# Thermal and frozen-in disorder at an absorption edge: the Cody model

Below the gap of a disordered semiconductor, the absorption coefficient is taken to fall exponentially as the photon energy decreases. The decay energy is the Urbach energy $E_U$. The Cody model describes how $E_U$ and the gap $E_g$ respond to two sources of disorder: thermal vibration and frozen-in atomic displacements. It leads to three results: a formula for $E_U$, a straight line linking $E_g$ to $E_U$, and one point through which all the extended exponential edges pass.

## Premises and conventions

Temperatures $T$ are absolute, $k$ is Boltzmann's constant, and $u$ is one Cartesian component of an atom's displacement from its ideal lattice site.

1. **Vibrations.** Each atom moves in a harmonic potential with the same effective mass $M$ and angular frequency $\omega$, in thermal equilibrium. The Einstein temperature is $\Theta=\hbar\omega/k$.
2. **Static disorder.** The minimum of each potential is shifted from the ideal site by a frozen amount $s$. The mean square $\langle u^2\rangle_X=\langle s^2\rangle$ over the sites does not depend on $T$.
3. **Linear response.** With $W$ the total mean square displacement,
$$E_U=K\,W,\qquad E_g=E_*-D\,W,$$
where $K$ and $D$ are positive constants (energy per area) and $E_*$ is the gap extrapolated to $W=0$.
4. **Shape of the edge.** For photon energies $E\le E_g$,
$$\alpha(E)=\alpha_g\exp\!\left(\frac{E-E_g}{E_U}\right),$$
with the same $\alpha_g$ for all temperatures and all degrees of static disorder. The gap is thus the energy at which absorption reaches the fixed level $\alpha_g$.

## Step 1: the thermal displacement

Let $w$ be the displacement of an atom from the minimum of its own potential. An oscillator in level $v=0,1,2,\dots$ has energy $\hbar\omega(v+\tfrac12)$. By the virial theorem, half of this is potential energy:
$$\tfrac12M\omega^2\langle w^2\rangle_v=\tfrac12\hbar\omega\left(v+\tfrac12\right)
\quad\Rightarrow\quad
\langle w^2\rangle_v=\frac{\hbar}{M\omega}\left(v+\tfrac12\right).$$

In equilibrium, level $v$ has a weight proportional to $e^{-vy}$ with $y=\Theta/T$. The geometric series gives $\sum_v e^{-vy}=1/(1-e^{-y})$, and minus the derivative of its logarithm with respect to $y$ is the mean level number:
$$n(T)=\frac{\sum_v v\,e^{-vy}}{\sum_v e^{-vy}}=\frac{1}{e^{\Theta/T}-1}.$$

The thermal mean square displacement is therefore
$$\langle u^2\rangle_T=\frac{\hbar}{M\omega}\left[n(T)+\tfrac12\right]=\langle u^2\rangle_0\,[1+2n(T)],
\qquad \langle u^2\rangle_0=\frac{\hbar}{2\omega M}.$$

Since $n\to0$ as $T\to0$, $\langle u^2\rangle_0$ is the zero-point value. Also, $1+2n=\coth(\Theta/2T)$.

## Step 2: adding the static part

The total displacement is $u=s+w$, so
$$\langle u^2\rangle=\langle s^2\rangle+2\langle s\,w\rangle+\langle w^2\rangle.$$

At each site the potential is symmetric about its minimum, so the thermal average of $w$ is zero there, whatever the value of $s$. The cross term vanishes and the mean squares add. Measuring the static part in units of the zero-point value,
$$X=\frac{\langle u^2\rangle_X}{\langle u^2\rangle_0},\qquad
W=\langle u^2\rangle_T+\langle u^2\rangle_X=\langle u^2\rangle_0\,[1+X+2n(T)].$$

## Step 3: the Urbach energy

Inserting $W$ into $E_U=KW$ gives
$$E_U(T,X)=K\langle u^2\rangle_0\,[1+X+2n(T)].$$

Define the dimensionless constant $\sigma_0$ by $k\Theta/(2\sigma_0)=K\langle u^2\rangle_0$. With $k\Theta=\hbar\omega$ this means $\sigma_0=M\omega^2/K$: a stiff lattice or a weak coupling $K$ gives a large $\sigma_0$. Hence

$$\boxed{E_U(T,X)=\frac{k\Theta}{\sigma_0}\left[\frac{1+X}{2}+\frac{1}{e^{\Theta/T}-1}\right]}$$

Two limits show what the constants mean.

- For $T\to0$ and $X=0$, $E_U(0,0)=k\Theta/(2\sigma_0)$, the zero-point contribution.
- For $T\gg\Theta$, $n\to T/\Theta-\tfrac12$, so $E_U\to(k/\sigma_0)(T+X\Theta/2)$. The slope against temperature is $k/\sigma_0$, and static disorder acts as an added temperature $X\Theta/2$.

## Step 4: the gap against the Urbach energy

At $T=0$ and $X=0$ we have $W=\langle u^2\rangle_0$, so $E_g(0,0)=E_*-D\langle u^2\rangle_0$. Subtracting this from $E_g=E_*-DW$ gives
$$E_g(T,X)=E_g(0,0)-D\langle u^2\rangle_0\left[\frac{W}{\langle u^2\rangle_0}-1\right].$$

Because $E_U$ is proportional to $W$, the ratio $W/\langle u^2\rangle_0$ equals $E_U/E_U(0,0)$:

$$\boxed{E_g(T,X)=E_g(0,0)-D\langle u^2\rangle_0\left[\frac{E_U(T,X)}{E_U(0,0)}-1\right]}$$

Temperature and static disorder have dropped out as separate variables. Heating a film and disordering it move the point $(E_U,E_g)$ along the same straight line. Collecting terms,
$$E_g=E_F-G\,E_U,\qquad
E_F=E_g(0,0)+D\langle u^2\rangle_0=E_*,\qquad
G=\frac{D\langle u^2\rangle_0}{E_U(0,0)}=\frac{D}{K}.$$

## Step 5: the common focus

Substitute this line into the exponential edge:
$$\alpha(E)=\alpha_g\exp\!\left(\frac{E-E_F+G\,E_U}{E_U}\right)
=\alpha_g\,e^{G}\exp\!\left(\frac{E-E_F}{E_U}\right).$$

At $E=E_F$ the last factor equals unity for every $E_U$. On a plot of $\ln\alpha$ against $E$, the extended edges for all $T$ and $X$ therefore meet at the Urbach focus
$$\left(E_F,\ \alpha_F\right)=\left(E_*,\ \alpha_g e^{G}\right).$$

Since $E_F-E_g=G\,E_U>0$, the focus lies above the gap, outside the range $E\le E_g$ of premise 4. It is the meeting point of extrapolated lines, and the model does not state that the absorption takes the value $\alpha_F$ there.

## Step 6: separating the two kinds of disorder

If $\sigma_0$ is unknown, the Urbach energy at one temperature does not determine $X$. With $\Theta$ known, the Urbach energies of the same film at two temperatures $T_1$ and $T_2$ determine both $\sigma_0$ and $X$. The static term cancels in the difference of the Urbach energies, so
$$\sigma_0=k\Theta\,\frac{n(T_2)-n(T_1)}{E_U(T_2)-E_U(T_1)},\qquad
X=\frac{2\sigma_0E_U(T_1)}{k\Theta}-1-2n(T_1).$$

A film with static disorder also has an equivalent temperature $T_{\rm eq}$, at which a film with $X=0$ and otherwise equal parameters has the same edge. Equating the two values of $W$ gives $\coth(\Theta/2T_{\rm eq})=q$ with $q=1+X+2n(T)$. For $q>1$ the solution is
$$T_{\rm eq}=\frac{\Theta}{\ln\left[(q+1)/(q-1)\right]}.$$

## Numerical illustration: a model polycrystalline copper indium diselenide film

Consider a model film of polycrystalline copper indium diselenide in which one value of $X$ describes the static displacements averaged over all grains. All its material parameters are assumed:

- $\Theta$ = 250 K and $\sigma_0$ = 1.5
- $E_g(0,0)$ = 1.05 eV and $D\langle u^2\rangle_0$ = 20 meV
- $\alpha_g$ = 10⁴ cm⁻¹
- $X$ = 1 for the disordered film, and $X=0$ for a reference film

The energy scale is $k\Theta/\sigma_0$ = 14.4 meV, so $E_U(0,0)$ = 7.18 meV. For the disordered film at 300 K, $n$ = 0.769 and

$E_U$ = 14.4 meV × [1.00 + 0.769] = 25.4 meV.

The gap follows from the boxed line:

$E_g$ = 1.05 eV − 20 meV × [3.54 − 1] = 0.9993 eV.

The same steps give the other rows of the table. The last column is the absorption at a photon energy of 0.90 eV, which lies below all three gaps.

| Film | $T$ (K) | $E_U$ (meV) | $E_g$ (eV) | $\alpha$ (cm⁻¹) |
|---|---|---|---|---|
| Disordered | 100 | 15.6 | 1.026 | 3.10 |
| Disordered | 300 | 25.4 | 0.9993 | 201 |
| Reference | 300 | 18.2 | 1.019 | 14.4 |

At 300 K and a photon energy of 0.90 eV, the static disorder raises the absorption of the model film by a factor of 14.0. It does so in two ways: it lowers the gap and it widens the tail.

The slope constant is $G$ = 2.79. All three extended edges meet at $E_F$ = 1.07 eV and $\alpha_F$ = 1.62 × 10⁵ cm⁻¹.

Where do the edges of the three films in the table meet when they are extended beyond their gaps? The plot shows $\alpha$ against photon energy on a logarithmic scale, with the material parameters held at the values listed above; each line is the model's edge up to the level $\alpha_g$ = 10⁴ cm⁻¹ and an extrapolation above it. The lines differ in slope and reach $\alpha_g$ at different gaps, yet they all cross at the single energy $E_F$, above all three gaps.

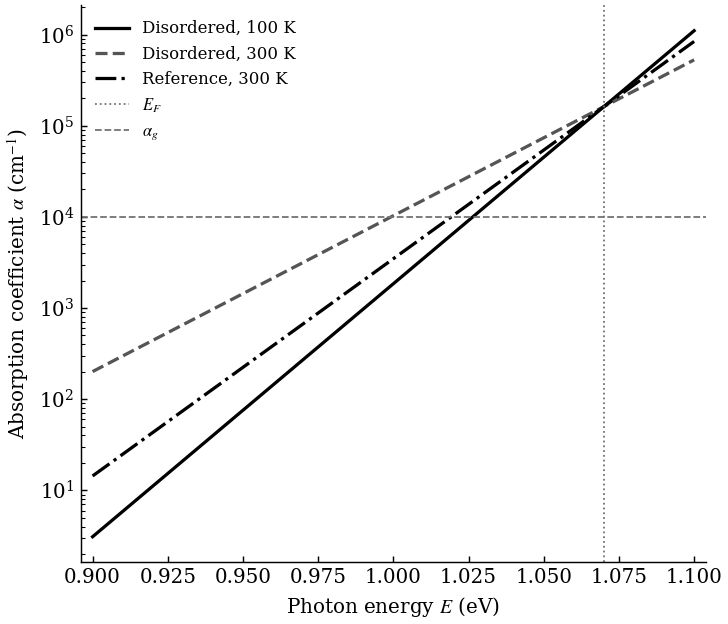

Finally, the disordered film at 100 K has an equivalent temperature of 252 K: the reference film at that temperature has the same Urbach energy, the same gap and the same exponential edge.